Low-temperature plateau of multiphonon capture

Two initial vibrational levels suffice to give both the low-temperature plateau of capture by an oxide trap and its first thermal correction.

The model

Let the trap couple to one harmonic mode with the same quantum ħω before and after capture. Capture shifts the mode's equilibrium. The relaxation energy Sħω defines the Huang–Rhys factor S > 0. The electronic transition releases pħω, with integer p ≥ 0, so energy conservation takes vibrational level m to level m + p.

For weak electronic coupling independent of the mode coordinate, Fermi's golden rule gives the capture rate as an electronic prefactor times the weight

W = Σₘ Pₘ Aₘ, with Aₘ = |⟨(m + p)′|m⟩|².

Primes mark states after capture. In thermal equilibrium Pₘ = (1 − x)xᵐ, where x = exp(−ħω/kT) and k is Boltzmann's constant. The smallest temperature-dependent model keeps m = 0 and m = 1.

Closed-form solution

Let a and b = a + √S be the lowering operators before and after capture. Since a|0⟩ = 0, we have b|0⟩ = √S|0⟩. The amplitudes cⱼ = ⟨j′|0⟩ therefore obey √(j + 1) cⱼ₊₁ = √S cⱼ, and normalisation gives

A₀ = cₚ² = exp(−S) Sᵖ/p!.

The excited state is |1⟩ = (b† − √S)|0⟩. Its amplitude in final level p + 1 is √(p + 1) cₚ − √S cₚ₊₁, so

A₁ = A₀ (p + 1 − S)²/(p + 1).

Renormalised to two levels, the populations are 1 − f and f, with f = x/(1 + x). The two-level weight is then

W₂ = (1 − f)A₀ + fA₁ = A₀(1 + Bf),

B = (p + 1 − S)²/(p + 1) − 1 = p − 2S + S²/(p + 1).

As T → 0, f vanishes and the weight settles on the plateau A₀. Warming initially lowers it if |p + 1 − S| < √(p + 1), because population then moves into a level with a smaller overlap.

Comparison with the general statement

Keeping all levels gives the Huang–Rhys formula, with Bose occupation n = x/(1 − x):

W = exp[−S(2n + 1)] Σⱼ [S(n + 1)]ᵖ⁺ʲ (Sn)ʲ/[(p + j)! j!], j = 0, 1, 2, …

To first order in n, relative to A₀, the exponential contributes −2Sn, the j = 0 term pn, and the j = 1 term S²n/(p + 1). Hence

W = A₀[1 + Bn + O(n²)].

Both f and n equal x to first order, so the two-level model has the same plateau and first correction.

The omitted levels hold total population x². Thus W = (1 − x²)W₂ + x²Ā, where Ā is their thermally averaged squared overlap. Since Ā and W₂ lie between 0 and 1, |W − W₂| ≤ x².

A model SiON trap

Take S = 5, p = 5 and T = 50 K, with an assumed ħω = 20 meV. The model gives A₀ = 0.1755, A₁ = A₀/6 and B = −5/6. With x = 0.00964, the weights are W₂ = 0.17407 and W = 0.17406. They differ by 1.4 × 10⁻⁵, within the bound x² = 9.3 × 10⁻⁵.

The relative change from the plateau, in percent, is:

T (K) | two levels, Bf | first order, Bn | all levels, W/A₀ − 1
25 | −0.00774 | −0.00775 | −0.00774
50 | −0.796 | −0.811 | −0.804
100 | −7.45 | −9.07 | −8.21

Define the plateau's edge by a fractional change |B|f = δ, with δ < |B|/2. Solving gives

T_edge = ħω/[k ln(|B|/δ − 1)].

For δ = 0.01, T_edge = 52.6 K. At 50 K the model trap is therefore still on its plateau by this criterion, with a capture weight 0.80 % below the zero-temperature value.

A flat stretch at low temperature is common to all three curves, which show the relative change from the plateau against T for S = 5, p = 5 and ħω = 20 meV. They bend down together, reach a drop of 1 % near T_edge = 52.6 K and separate visibly only on further warming. The all-level result then lies between the two approximations: the two-level model underestimates the drop, while the first-order term Bn overestimates it.

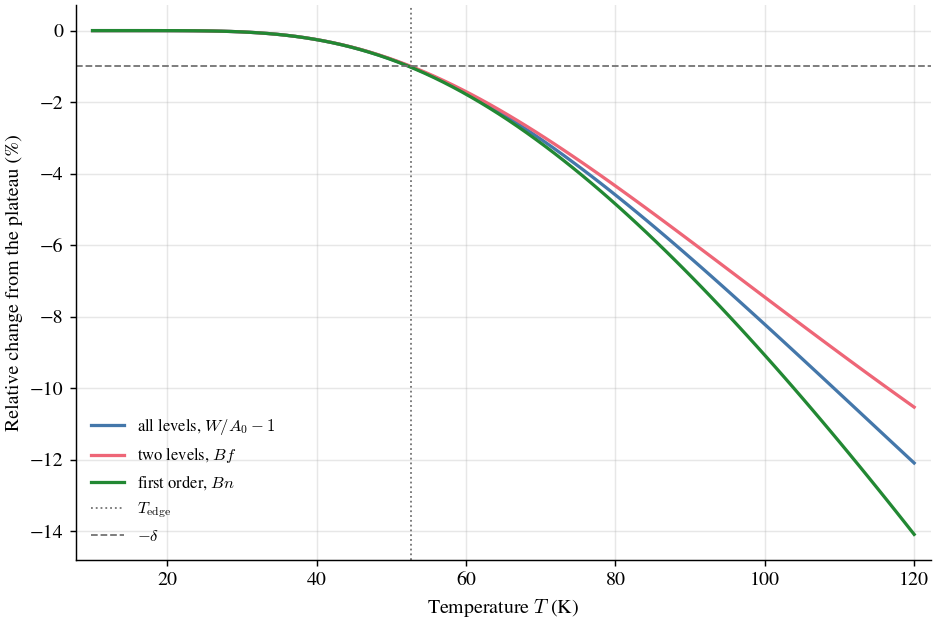

